# Kasteleyn orientation and the dimer count of a rectangle

## Premises and conventions

- The sites are $(x,y)$ with $1\le x\le m$ and $1\le y\le n$. Edges join nearest neighbours; the boundaries are free.
- A dimer occupies one edge. A covering $M$ is a set of dimers that meets every site exactly once. $Z$ is the number of coverings.
- If $mn$ is odd, then $Z=0$, since dimers cover an even number of sites. Until the product formula is reached, $mn$ is even.
- An orientation gives each edge an arrow. Set $A_{pq}=+1$ if the arrow runs from $p$ to $q$, $A_{pq}=-1$ if it runs from $q$ to $p$, and $A_{pq}=0$ if $p,q$ are not neighbours. Thus $A^T=-A$.
- The orientation is **clockwise-odd** if each unit square has an odd number of arrows pointing clockwise around it.

With the sites numbered, the Pfaffian is
$$\operatorname{Pf}A=\sum_M \tau(M),\qquad \tau(M)=\operatorname{sgn}(p_1q_1p_2q_2\cdots)\,A_{p_1q_1}A_{p_2q_2}\cdots,$$
where the pairs $(p_i,q_i)$ are the dimers of $M$. Pairings that use a non-edge contribute zero. Swapping $p_i$ with $q_i$ changes two signs, and exchanging two pairs is an even permutation, so $\tau(M)$ does not depend on how $M$ is listed. Cayley's theorem gives $(\operatorname{Pf}A)^2=\det A$.

## Step 1: relative sign of two coverings

Superpose coverings $M$ and $M'$. Each site meets one dimer of each, so the union consists of shared dimers and closed cycles of even length on which $M$ and $M'$ alternate.

Take a cycle $C$ with sites $v_1,\dots,v_{2l}$ in clockwise order, where $M$ contains $v_1v_2,\,v_3v_4,\dots$ and $M'$ contains $v_2v_3,\dots,v_{2l}v_1$.

- The two listings differ by a cyclic shift of $2l$ sites, which has sign $-1$.
- Let $c(C)$ be the number of clockwise arrows on $C$. The product of matrix elements around $C$ is $(-1)^{2l-c(C)}=(-1)^{c(C)}$.

Shared dimers contribute $A_{pq}^2=1$. Hence
$$\tau(M)\,\tau(M')=\prod_C\left[-(-1)^{c(C)}\right].$$
All terms have the same sign if $c(C)$ is odd for every such cycle.

## Step 2: clockwise-odd squares make $c(C)$ odd

Let $C$ have length $L$ and enclose $f$ unit squares, $e$ edges and $v$ sites, where edges and sites on $C$ itself are not counted in $e$ and $v$.

**Count arrows.** Add the numbers of clockwise arrows over the $f$ squares. An enclosed edge borders two of these squares and is clockwise for exactly one. An edge of $C$ borders one of them and is clockwise for it exactly when it is clockwise on $C$. The sum is therefore $c(C)+e$. It is a sum of $f$ odd numbers, so
$$c(C)+e\equiv f \pmod 2 .$$

**Apply Euler's formula.** The graph on and inside $C$ is connected: a straight lattice walk from any enclosed site reaches $C$ at a site. Therefore
$$(v+L)-(e+L)+f=1\quad\Rightarrow\quad f=1+e-v .$$
Combining the two relations gives $c(C)\equiv 1+v \pmod 2$.

**Show that $v$ is even.** The sites of $C$ are paired by $M$ along $C$, and no edge crosses $C$. So $M$ pairs the enclosed sites among themselves, and $v$ is even.

Thus $c(C)$ is odd, all $\tau(M)$ are equal, and each is $\pm1$:
$$Z=|\operatorname{Pf}A|,\qquad Z^2=\det A .$$

## Step 3: an explicit orientation

Choose
$$A_{(x,y),(x+1,y)}=1,\qquad A_{(x,y),(x,y+1)}=(-1)^x .$$
Take the square with left side at $x$, and let $y$ increase upwards. Its top arrow points right, which is clockwise. Its bottom arrow points right, which is anticlockwise. For even $x$ the left arrow points up and the right arrow down, both clockwise. For odd $x$ both are reversed. The clockwise count is 3 or 1, so the orientation is clockwise-odd.

## Step 4: the determinant

Let $S_m$ be the $m\times m$ matrix with $(S_m)_{x,x+1}=1$, $(S_m)_{x+1,x}=-1$ and zeros elsewhere. Let $D$ be diagonal with $D_{xx}=(-1)^x$. Then
$$A=S_m\otimes 1+D\otimes S_n .$$
$S_m$ connects only sites with opposite values of $D$, so $S_mD+DS_m=0$. Also $D^2=1$. Squaring removes the cross term:
$$A^2=S_m^2\otimes 1+1\otimes S_n^2 .$$

**Eigenvalues of $S_m$.** Put $\theta_j=\pi j/(m+1)$ and $u_x=i^x\sin(\theta_jx)$, which vanishes at $x=0$ and $x=m+1$. Since $-i^{x-1}=i^{x+1}$,
$$(S_mu)_x=u_{x+1}-u_{x-1}=i^{x+1}\left[\sin\theta_j(x+1)+\sin\theta_j(x-1)\right]=2i\cos\theta_j\;u_x .$$
The values $2i\cos\theta_j$, $j=1,\dots,m$, are distinct, so this is the whole spectrum. The same holds for $S_n$ with $\varphi_k=\pi k/(n+1)$.

Products of these eigenvectors form a basis in which $A^2$ has the eigenvalues $-(4\cos^2\theta_j+4\cos^2\varphi_k)$. There are $mn$ of them, an even number, so the minus signs cancel in the determinant. With $\det A^2=(\det A)^2=Z^4$,
$$\boxed{\,Z=\prod_{j=1}^{m}\prod_{k=1}^{n}\left[4\cos^2\frac{\pi j}{m+1}+4\cos^2\frac{\pi k}{n+1}\right]^{1/4}}$$
For odd $mn$ the factor with $j=(m+1)/2$, $k=(n+1)/2$ is zero, so the formula also gives the correct value $Z=0$.

## Step 5: one product in closed form

Let $mn$ be even, and call the even side $n$. The identity
$$\prod_{k=1}^n(2\cos\theta-2\cos\varphi_k)=\frac{\sin(n+1)\theta}{\sin\theta}$$
holds because both sides are monic polynomials of degree $n$ in $2\cos\theta$ with the same $n$ zeros. It therefore holds for complex $\theta$.

Set $\theta=\pi/2-it$ with real $t$. Then $\cos\theta=i\sinh t$, $\sin\theta=\cosh t$ and $\sin(n+1)\theta=(-1)^{n/2}\cosh(n+1)t$. On the left, pair $k$ with $n+1-k$, whose cosines are opposite. The factors $(-1)^{n/2}$ cancel:
$$\prod_{k=1}^{n/2}\left(4\sinh^2t+4\cos^2\varphi_k\right)=\frac{\cosh(n+1)t}{\cosh t}.$$
The product over all $k$ is the square of this. With $\sinh t_j=|\cos\theta_j|$ and $t_j\ge0$,
$$Z=\prod_{j=1}^m\left[\frac{\cosh(n+1)t_j}{\cosh t_j}\right]^{1/2}.$$

## Step 6: entropy per site

Give all coverings equal weight, so that the entropy is $k_B\ln Z$. For $x\ge0$, $-\ln2\le\ln\cosh x-x\le0$. Since $\sinh t_j\le1$, also $0\le\ln\cosh t_j\le\tfrac12\ln2$. Hence
$$\left|\frac{\ln Z}{mn}-\frac{n+1}{2mn}\sum_{j=1}^m t_j\right|\le\frac{3\ln2}{4n}.$$
Let $m,n\to\infty$. The bound vanishes, and the sum is a Riemann sum of a continuous function:
$$\frac{\ln Z}{mn}\to\frac1{2\pi}\int_0^\pi\operatorname{arsinh}|\cos a|\,da=\frac{J(1)}{\pi},\qquad J(s)=\int_0^{\pi/2}\operatorname{arsinh}(s\sin a)\,da .$$
Differentiate and substitute $w=\cos a$:
$$J'(s)=\int_0^1\frac{dw}{\sqrt{1+s^2-s^2w^2}}=\frac1s\arcsin\frac{s}{\sqrt{1+s^2}}=\frac{\arctan s}{s}.$$
Since $J(0)=0$, integrating the arctangent series term by term gives
$$J(1)=\int_0^1\frac{\arctan s}{s}\,ds=\sum_{r=0}^\infty\frac{(-1)^r}{(2r+1)^2}=G,$$
which is Catalan's constant. The limiting entropy per site is $k_BG/\pi$, with $G/\pi=$ 0.2916. Each dimer covers two sites, so the entropy per dimer is $2k_BG/\pi$.

## Numerical illustration: an 8 by 8 surface patch

Consider a model surface patch with a square array of 8 by 8 adsorption sites. Diatomic admolecules with indistinguishable ends each occupy two neighbouring sites. No site is empty, and all arrangements have equal energy. The arrangements are then the dimer coverings of an 8 by 8 board.

For $m=n=8$, $t_j=t_{9-j}$, so the square roots combine in pairs:
$$Z=\prod_{j=1}^{4}\frac{\cosh 9t_j}{\cosh t_j},\qquad \sinh t_j=\cos\frac{\pi j}{9}.$$
The four factors, for $j=1$ to 4, are 687.553, 228.010, 34.0000 and 2.43686. Their product is $Z=$ 12988816 coverings.

The configurational entropy is $k_B\ln Z=$ 1.41 meV/K. Per site this is 0.2559 $k_B$, which lies 12.2 % below the limiting value $k_BG/\pi$.

The plot below shows the entropy per site against the side length $n$ for boards of fixed width $m=2$, 4, 8 and 32, with the 8 by 8 patch marked. Only even $n$ count coverings here; between them the curves continue the closed form of Step 5. The entropy per site rises with both side lengths and stays below $k_BG/\pi$ throughout the range shown.

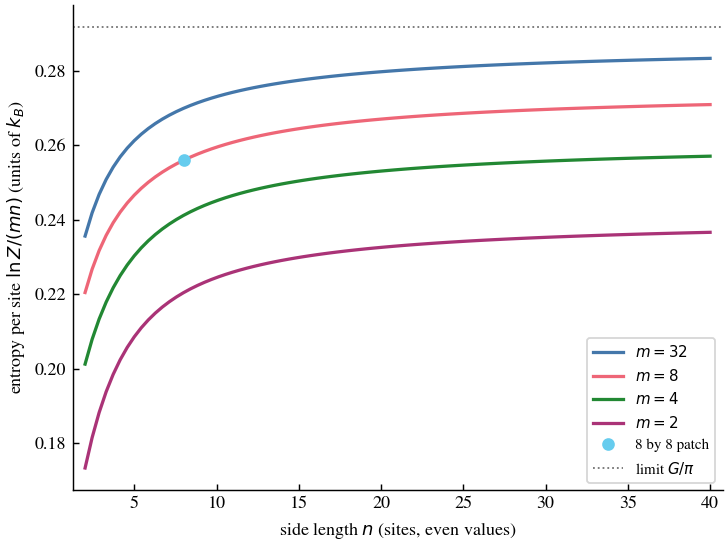

